A point contact opens at an energy threshold, modelled here by one inverted parabolic barrier of energy scale $\hbar\omega_x$ with independent electrons. The chemical potential $\mu$ sits at the threshold, where the transmission is 1/2. The marked temperatures assume $\hbar\omega_x=1$ meV, but the curves in (b) depend only on $kT/\hbar\omega_x$. Heat conductance, electrons only, is given in units of $L_0GT$, with $G$ the electrical conductance and $L_0=2.443\times10^{-8}$ V²/K² the Wiedemann–Franz value.

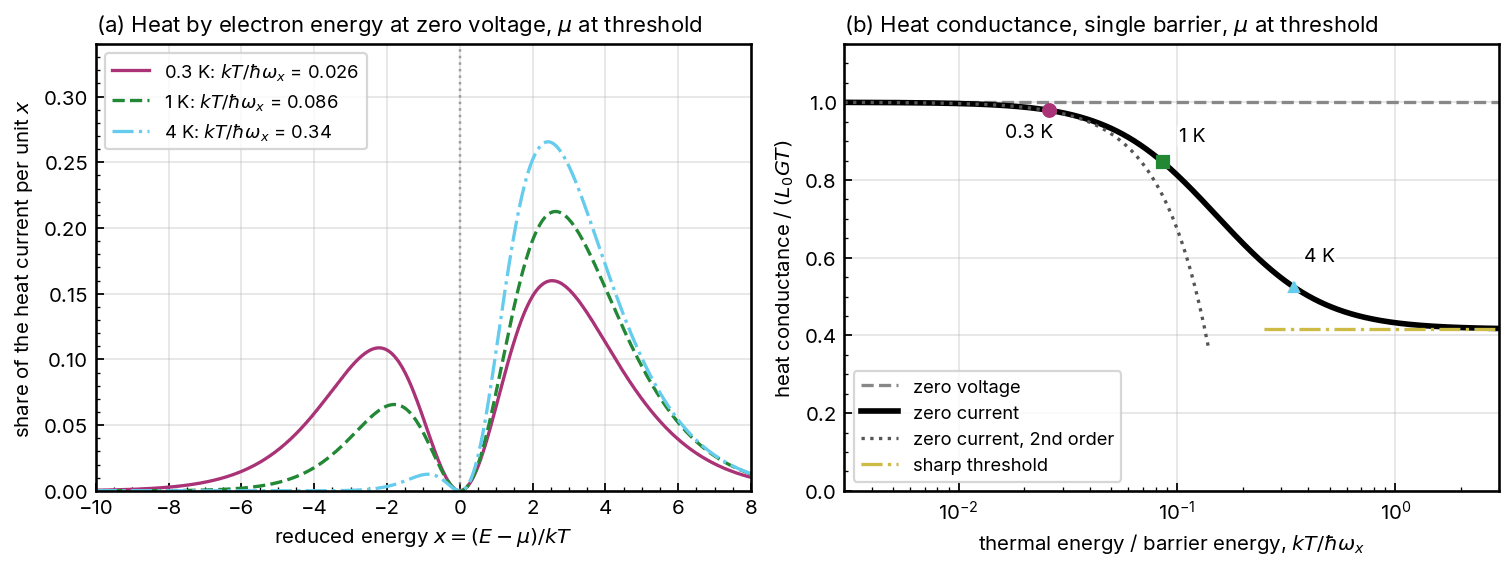

**1. In (a), the left lobe withers on warming. Why does the zero-voltage line in (b) stay flat?**

Add the heights of any one curve at $x=-2$ and $x=+2$, then repeat for the other two: the sum is the same. The barrier's transmissions at equal distances above and below threshold add to 1, and the thermal heat weight is even in $x$. Heat lost on the left therefore reappears on the right, and the total area is conserved.

**2. What transport coefficient is hidden in the gap between the grey dashed and black curves?**

The thermopower $S$. Stopping the current requires a voltage $|S|\Delta T$ across a temperature difference $\Delta T$, and this voltage drives heat back. The zero-voltage heat conductance exceeds the zero-current one by $GTS^2$. With $r$ the height of the black curve,

$$S^2=L_0(1-r).$$

The growing imbalance of the lobes in (a) thus becomes a thermopower that can be read from a heat plot.

**3. The dotted curve corresponds to $|S|\propto T$. How wrong is that proportionality at the green square?**

Compare the two drops below 1 at the square's abscissa. Their ratio is about 1.6, and since $|S|$ goes as the square root of the drop, the linear law overestimates it by about a quarter. It extends the slope of the transmission at $\mu$ indefinitely, whereas the real transmission saturates at 0 and 1. Complete saturation gives the yellow line, and with it a ceiling: $|S|=2\ln2\,(k/e)\approx119$ µV/K.

**4. Another contact, also with $\mu$ at threshold, has $|S|=100$ µV/K at 2 K. What is its barrier energy?**

First convert the thermopower into a height in (b):

$$r=1-\frac{(100\times10^{-6})^2}{2.443\times10^{-8}}\approx0.59.$$

Find this height on the black curve and read the abscissa $a$ below it. Since $kT=0.172$ meV at 2 K, $\hbar\omega_x=kT/a$ comes out near 0.7 meV. The same $r$ also gives the contact's heat conductance, $0.59\,L_0GT$, without a heat measurement.

The inference requires the next subband to lie far above the thermal window. It also relies on independent electrons, an assumption that is least secure in real contacts between pinch-off and the first plateau.